\section*{Laplace's contour integral and the Coulomb wave}

\textbf{Student.} I have an equation whose coefficients are linear in $z$:
\begin{equation}
\sum_{k=0}^{n}(a_k+b_k z)\,y^{(k)}(z)=0 .
\label{eq:ode}
\end{equation}
Why should a contour integral solve it?

\textbf{Lecturer.} Let $a_k,b_k$ be constants, and set $P(t)=\sum a_kt^k$ and $Q(t)=\sum b_kt^k$, with $Q$ not identically zero. Take a fixed path $C$ of finite length that avoids the zeros of $Q$, and try
\begin{equation}
y(z)=\int_C e^{zt}f(t)\,dt .
\end{equation}
With $f$ continuous along $C$, we may differentiate under the integral. Each derivative brings down a factor $t$, so the left side of \eqref{eq:ode} becomes
\begin{equation}
\int_C e^{zt}\,(P+zQ)f\,dt
=\bigl[e^{zt}Qf\bigr]_C+\int_C e^{zt}\bigl(Pf-(Qf)'\bigr)dt .
\end{equation}
The step used $z e^{zt}=\frac{d}{dt}e^{zt}$ and integration by parts. The last integral vanishes if $w=Qf$ obeys $w'=(P/Q)w$. Hence
\begin{equation}
w(t)=\exp\int^t\frac{P}{Q}\,dt',\qquad
y(z)=\int_C e^{zt}\,\frac{w(t)}{Q(t)}\,dt ,
\label{eq:laplace}
\end{equation}
where $w$ is continued along $C$. This $y$ solves \eqref{eq:ode} if $e^{zt}w$ has equal values at the two ends of $C$, for every $z$ in the domain considered.

\textbf{Student.} Equal for every $z$? With ends $t_1\neq t_2$ that looks impossible.

\textbf{Lecturer.} On such a path it is. There $w$ has no zeros, so equality would make $e^{z(t_1-t_2)}$ independent of $z$, which forces $t_1=t_2$. The path is closed, and $w$ must return to its starting value. Paths that end at infinity or at a zero of $Q$ are admitted too, if the integrals and their $z$-derivatives converge locally uniformly and the end values of $e^{zt}w$ agree as limits.

For a simple counterclockwise loop, continuation multiplies $w$ by $\exp\oint (P/Q)\,dt$. By the residue theorem the loop is admissible precisely when
\begin{equation}
\sum_{\text{enclosed}}\operatorname{Res}\frac{P}{Q}\in\mathbb{Z}.
\label{eq:quant}
\end{equation}

\textbf{Student.} So I get a solution whenever the residues are integers?

\textbf{Lecturer.} Yes, but it may be $y=0$: if $w/Q$ is analytic inside the loop, Cauchy's theorem kills the integral. Each loop has to be checked for that.

\textbf{Student.} Show me a case where it matters.

\textbf{Lecturer.} Take an electron and a proton colliding in a hydrogen process plasma. Our premises are an isolated pair, nonrelativistic and spinless, with the bare Coulomb attraction. Let $\mu$ be the reduced mass, $E=\hbar^2k^2/2\mu$ the energy of relative motion, and
\begin{equation}
a=\frac{4\pi\varepsilon_0\hbar^2}{\mu e^2},\qquad \eta=-\frac{1}{ka}.
\end{equation}
The Schr\"odinger equation reads
\begin{equation}
\nabla^2\psi+\Bigl(k^2-\frac{2\eta k}{r}\Bigr)\psi=0 .
\end{equation}
Let the beam run along the Cartesian axis $X$. Use the parabolic coordinate $u=r-X$ and set $\psi=e^{ikX}F(u)$. Since
\begin{equation}
\partial_Xu=-\frac{u}{r},\qquad |\nabla u|^2=\frac{2u}{r},\qquad \nabla^2u=\frac{2}{r},
\end{equation}
substitution and multiplication by $\tfrac{r}{2}e^{-ikX}$ give
\begin{equation}
uF''+(1-iku)F'-\eta kF=0 .
\end{equation}
With $z=iku$ and $F(u)=y(z)$, division by $ik$ turns this into
\begin{equation}
z y''+(1-z)y'+i\eta\,y=0 .
\label{eq:kummer}
\end{equation}

\textbf{Student.} Then $P=t+i\eta$ and $Q=t^2-t$.

\textbf{Lecturer.} Right, and partial fractions give
\begin{equation}
\frac{P}{Q}=\frac{-i\eta}{t}+\frac{1+i\eta}{t-1},\qquad
\frac{w}{Q}=t^{-1-i\eta}(t-1)^{i\eta}.
\end{equation}

\textbf{Student.} For real $k$ neither residue is an integer. The method fails.

\textbf{Lecturer.} Add them: the sum is $1$. A loop around both points satisfies \eqref{eq:quant} for every $\eta$, so the scattering energy is not quantized. On $|t|=2$ choose the branch that tends to $1$ at infinity:
\begin{equation}
y(z)=\frac{1}{2\pi i}\oint_{|t|=2} e^{zt}\Bigl(1-\frac1t\Bigr)^{i\eta}\frac{dt}{t}
=\sum_{n=0}^{\infty}\frac{(-i\eta)_n}{(n!)^2}\,z^n .
\label{eq:wave}
\end{equation}
The series follows from expanding both factors and keeping the coefficient of $1/t$; $(c)_n=c(c+1)\cdots(c+n-1)$, with $(c)_0=1$. It is ${}_1F_1(-i\eta;1;z)$, and $y(0)=1$ shows that it is not the zero solution.

\textbf{Student.} Where did the quantization go?

\textbf{Lecturer.} Into the loop around $t=1$ alone. Put $k=i\kappa$ with $\kappa>0$, so that $E<0$ and $\nu=-i\eta=1/(\kappa a)>0$. The residue at $t=1$ is $1-\nu$, and the loop closes if and only if $\nu=m=1,2,\dots$ Cauchy's formula then gives
\begin{equation}
y_m=\frac{1}{2\pi i}\oint_{|t-1|=1/2}\frac{e^{zt}\,t^{m-1}}{(t-1)^m}\,dt
=\frac{1}{(m-1)!}\,\frac{d^{m-1}}{dt^{m-1}}\bigl(e^{zt}t^{m-1}\bigr)\Big|_{t=1}
=e^{z}p_m(z),
\end{equation}
where $p_m$ is a polynomial of degree $m-1$. Now $z=-\kappa u$, so
\begin{equation}
\psi_m=e^{-\kappa X}e^{-\kappa(r-X)}p_m(-\kappa u)=e^{-\kappa r}p_m(-\kappa u),
\qquad E_m=-\frac{\hbar^2}{2\mu a^2m^2}.
\end{equation}
Because $0\le u\le 2r$, this wave decays in all directions: it is a bound state.

\textbf{Student.} And for non-integer $\nu$ the equation has no solution?

\textbf{Lecturer.} It has one, from the large loop. What is lost is the small loop, and with it this construction of a decaying wave.

\textbf{Student.} Back to scattering. The value $y(0)=1$ says nothing physical until I know the incident amplitude.

\textbf{Lecturer.} We read it off the same integral. Let $k>0$ and $z=ix$ with $x=ku\to\infty$, which happens at large $r$ in any fixed direction other than forward. Then $|e^{zt}|=e^{-x\operatorname{Im}t}$ decays upward in the $t$-plane. Stretch the top of the loop to $i\infty$, where it contributes nothing. What remains comes down to the left of $0$, passes below both points and goes up to the right of $1$.

\textbf{Student.} The cut from $0$ to $1$ blocks any further move.

\textbf{Lecturer.} Replace it by two vertical cuts, running upward from $0$ and from $1$. The integrand on the remaining path is unchanged. Now pull the middle of the path up between the cuts. This gives $y=J_0+J_1$, one integral around each cut.

In $J_0$ put $t=p/(ix)$. The path becomes a Hankel contour $H$, which starts at $-\infty$ below the negative $p$-axis, circles $0$ counterclockwise and returns above it. Continuing the branch from negative $t$, where $1-1/t>0$, gives
\begin{equation}
\Bigl(1-\frac1t\Bigr)^{i\eta}
=e^{\pi\eta/2}\,x^{i\eta}\,p^{-i\eta}\,(1-t)^{i\eta},\qquad |\arg p|<\pi .
\end{equation}
On a fixed $H$ the last factor is bounded for large $x$, and it tends to $1$ at each $p$. Dominated convergence and Hankel's formula $1/\Gamma(s)=\frac{1}{2\pi i}\int_He^pp^{-s}dp$ yield
\begin{equation}
J_0= \frac{e^{\pi\eta/2}\,x^{i\eta}}{\Gamma(1+i\eta)}\,\bigl(1+o(1)\bigr).
\end{equation}
In $J_1$ put $t=1+p/(ix)$. Then $dt=dp/(ix)$, while $t^{-1-i\eta}(t-1)^{i\eta}$ stays bounded on $H$, so $J_1=O(1/x)$.

\textbf{Student.} So $J_0$ is the incident part, and $J_1$ the scattered part that dies off as $1/(r-X)$.

\textbf{Lecturer.} Yes. Multiplying $\psi$ by $N=e^{-\pi\eta/2}\,\Gamma(1+i\eta)$ gives the incident part unit modulus at large distance. At the proton $u=0$ and $y=1$, so the density there, relative to the incident density, is $D=|N|^2$. The reflection formula gives $|\Gamma(1+i\eta)|^2=\pi\eta/\sinh\pi\eta$, and therefore
\begin{equation}
D=e^{-\pi\eta}\,\frac{\pi\eta}{\sinh\pi\eta}=\frac{2\pi\eta}{e^{2\pi\eta}-1}.
\label{eq:D}
\end{equation}

\textbf{Student.} Does the sign make sense? Attraction should pile density up.

\textbf{Lecturer.} With $q=-2\pi\eta>0$ the result is $D=q/(1-e^{-q})$. Since $1-e^{-q}<q$, we get $D>1$.

\textbf{Student.} Give me numbers.

\textbf{Lecturer.} Take a relative energy $E=5$~eV. Then $k=\sqrt{2\mu E}/\hbar=11.5$~nm$^{-1}$ and $a=0.05295$~nm, so $\eta=-1/(ka)=-1.65$. Equation \eqref{eq:D} gives $D=10.4$: the probability density at the proton is 10.4 times that of the incident wave.

The pile-up at the proton weakens steadily as the relative energy rises: $D$ follows $q=-2\pi\eta$ for slow pairs, then leaves it and flattens towards the incident density, $D=1$. The curves show $D$ from \eqref{eq:D} and $q$ against $E$, with the reduced mass held at its electron–proton value.

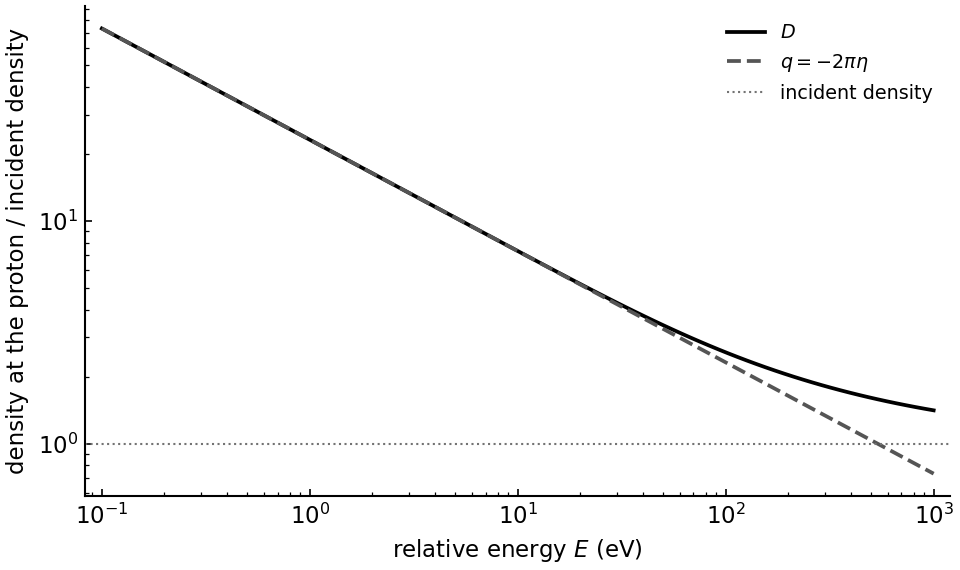

